# Cell width and viscosity in direct-simulation Monte Carlo

A simulated gas conducts momentum in two ways: particles carry it in flight, and each collision moves it at once from one particle's position to its partner's. The second path adds viscosity, and its size is set by how far apart the partners are.

## Model and conventions

- The gas consists of hard spheres of diameter $d$, mass $m$, number density $n$ and temperature $T$, with cross-section $\sigma=\pi d^2$.
- The mean velocity is $u_x=\gamma y$, with $\gamma$ small enough for linear response. Density and temperature are uniform.
- Identical fixed cells have width $D$ along $y$. The time step tends to zero, and $D/\lambda$ is small, where $\lambda=1/(\sqrt2\,\pi n d^2)$.
- Positions in a cell are independent and uniform. Partners are drawn from the whole cell and accepted in proportion to their relative speed $g$. Scattering is isotropic.
- The stress $\tau=\eta_{\rm sim}\gamma$ is the $x$-momentum carried towards $-y$ per area and time, averaged over a cell.
- The reference viscosity is the first Sonine approximation,

$$\eta=\frac{5}{16d^2}\sqrt{\frac{mk_BT}{\pi}} .$$

**Collision rate.** Let each simulated particle stand for $W$ molecules, and let a cell of volume $V_c$ hold $N$ particles on average, with Poisson occupancy. The mean number of pairs is $N^2/2$, and each pair collides at the rate $W\sigma g/V_c$. Counting $W$ molecular collisions for each simulated one, the rate per volume is

$$\frac{1}{V_c}\,W\,\frac{N^2}{2}\,\frac{W\sigma g}{V_c}=\frac{n^2\sigma g}{2},\qquad n=\frac{NW}{V_c}.$$

**Momentum moved.** With $\mathbf g=\mathbf v_1-\mathbf v_2$, isotropic scattering moves on average $mg_x/2$ from particle 1 to particle 2. This momentum crosses every plane between $y_1$ and $y_2$, so it enters the volume-averaged stress multiplied by $y_1-y_2$.

The partners' mean velocities differ by $w=\gamma(y_1-y_2)$. Expanding the Maxwellian of $\mathbf g$ to first order in $w$ gives

$$\langle g\,g_x\rangle=\frac{m w}{2k_BT}\langle g\,g_x^2\rangle_0=\frac43\,\bar g\,w,\qquad \bar g=4\sqrt{\frac{k_BT}{\pi m}} .$$

The collisional viscosity is therefore

$$\eta_c=\frac{n^2}{2}\,\sigma\,\frac m2\,\frac43\,\bar g\,\langle(y_1-y_2)^2\rangle=\frac{n^2m\sigma\bar g}{3}\,\langle(y_1-y_2)^2\rangle. \tag{1}$$

What remains is the mean square separation of the partners.

## Wrong attempt: "more particles cure it"

> **This attempt is wrong.** Its error is located below.

Put $N$ particles in the cell. The more there are, the closer each one is to its neighbour. The gap $s$ between neighbours has the probability density $(N/D)(1-s/D)^{N-1}$, so

$$\langle(y_1-y_2)^2\rangle=\frac{2D^2}{(N+1)(N+2)} . \tag{2}$$

Inserting this in (1) and adding the ordinary viscosity gives

$$\eta_{\rm sim}=\eta\left[1+\frac{16}{45\pi}\frac{D^2}{\lambda^2}\,\frac{12}{(N+1)(N+2)}\right].$$

The attempt concludes that the error vanishes as $N\to\infty$ at fixed $D$, so that cells may stay wide if they are well filled.

## The symptom

Try three particles. Equation (2) predicts a mean square separation of $D^2/10$. But the three particles form three pairs, and the draw can select any of them:

| Pair | Mean square separation |
|---|---|
| lower and middle | $D^2/10$ |
| middle and upper | $D^2/10$ |
| lower and upper | $3D^2/10$ |

The average over the pairs is $D^2/6$. For two particles, (2) also gives $D^2/6$. Going from two particles to three has brought the partners no closer, contrary to the attempt's conclusion.

## The faulty line

The fault is equation (2). It gives the distance to a **neighbour**, while the algorithm draws a **partner from the whole cell**. Extra particles shorten the gaps, but they also supply more distant partners.

## Mended derivation

**1. Separation.** Two independent uniform positions give, for every $N$,

$$\langle(y_1-y_2)^2\rangle=\frac1{D^2}\int_0^D\!\!\int_0^D(y_1-y_2)^2\,dy_1\,dy_2=\frac{D^2}{6}.$$

At leading order the acceptance by relative speed leaves this average unchanged, because the velocity distribution varies across the cell only by terms that vanish with $D$.

**2. Collisional part.** Equation (1) becomes

$$\eta_c=\frac{n^2m\sigma\bar g D^2}{18}=\frac29\,n^2d^2D^2\sqrt{\pi mk_BT}.$$

**3. Flight part.** We must check that the wide cell leaves the cell-averaged kinetic stress unchanged. Write the distribution as $f_0(1+\phi)$, with $f_0$ the Maxwellian at rest. A particle at $y$ meets partners described by the cell average $\bar\phi$, so the steady linearised equation is

$$v_y\,\partial_y\phi=L_1\phi+L_2\bar\phi .$$

Here $L_1$ holds the terms with the particle's own perturbation and $L_2$ those with its partner's. Shifting by one cell changes the mean velocity by $\gamma D$, hence $\phi(y+D)-\phi(y)=m\gamma Dv_x/(k_BT)$. Averaging the equation over the cell then yields

$$\frac{m\gamma}{k_BT}\,v_xv_y=(L_1+L_2)\bar\phi .$$

This is the Chapman–Enskog equation for collisions at a point. The averaged kinetic stress is therefore the ordinary one, with viscosity $\eta$ in the stated approximation.

**4. Sum.** Dividing $\eta_c$ by $\eta$ gives

$$\frac{\eta_c}{\eta}=\frac{32\pi}{45}\,n^2d^4D^2 .$$

With $n^2d^4=1/(2\pi^2\lambda^2)$ the result is

$$\boxed{\eta_{\rm sim}=\eta\left[1+\frac{16}{45\pi}\left(\frac D\lambda\right)^2\right]}$$

to leading order in $D/\lambda$. The particle number $N$ has dropped out.

## Size of the error in the pumping tube

Take H₂ at 10 Pa and 300 K in a differential-pumping tube, with cells 1 mm wide along the velocity gradient and 20 particles per cell. The model uses an assumed hard-sphere diameter of 0.27 nm. With $n=p/(k_BT)$:

| Quantity | Value |
|---|---|
| Mean free path $\lambda$ | 1.28 mm |
| $D/\lambda$ | 0.782 |
| Viscosity error, wrong attempt | 0.18 % |
| Viscosity error, mended formula | 6.9 % |

For a tolerance of 1 %, the wrong attempt would pass these cells and the mended formula rejects them. The last row is the leading term evaluated at the listed $D/\lambda$; the derivation does not bound the higher terms. It concerns the viscosity in uniform shear, since no wall enters the premises.

To bring the leading term down to 1 %, the width must be at most

$$D=\lambda\sqrt{\frac{45\pi}{16}\times\text{tolerance}},$$

which is 0.380 mm here. Alternatively, keep the cells, divide each into equal strips across $y$, and draw both partners from the same strip. The strip width then replaces $D$ throughout the derivation. Extra particles can fill those strips, but the shorter partner distance is what reduces the error.

The mended leading term crosses the tolerance of 1 % at a width of 0.380 mm, while the wrong attempt stays below it over the whole range shown. Both errors are plotted against the cell width $D$ for H₂ at 10 Pa and 300 K with $d$ = 0.27 nm, the wrong one for 20 particles per cell. On the logarithmic axes the two lines are parallel, since both errors grow as $D^2$.

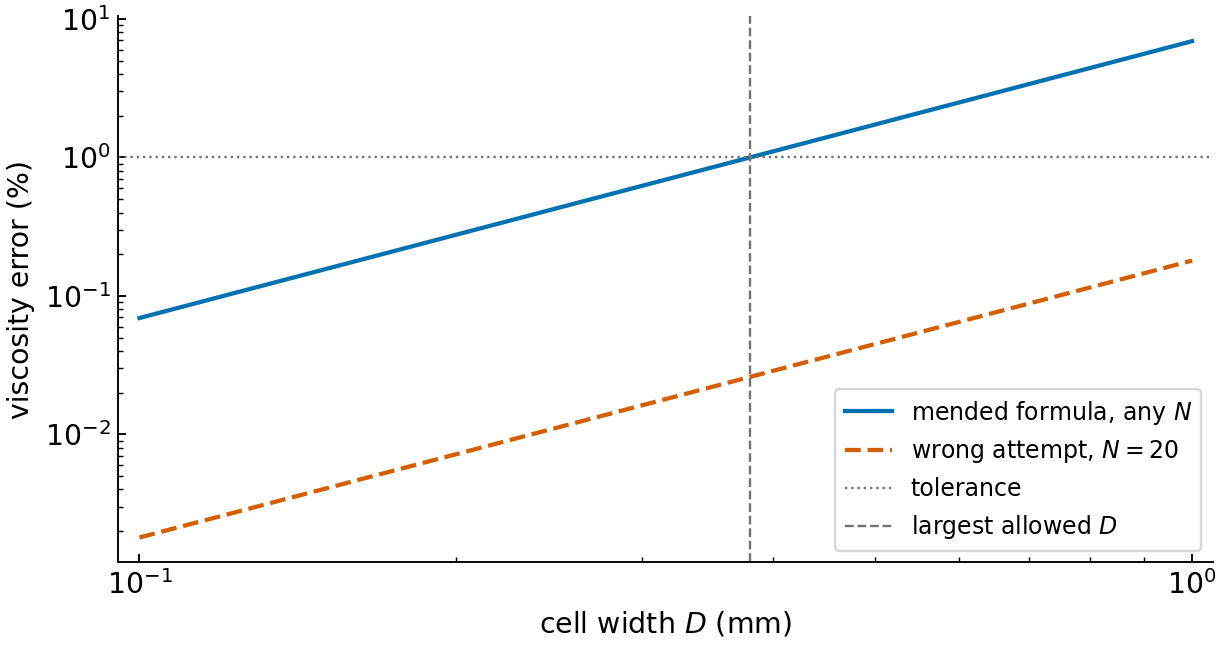

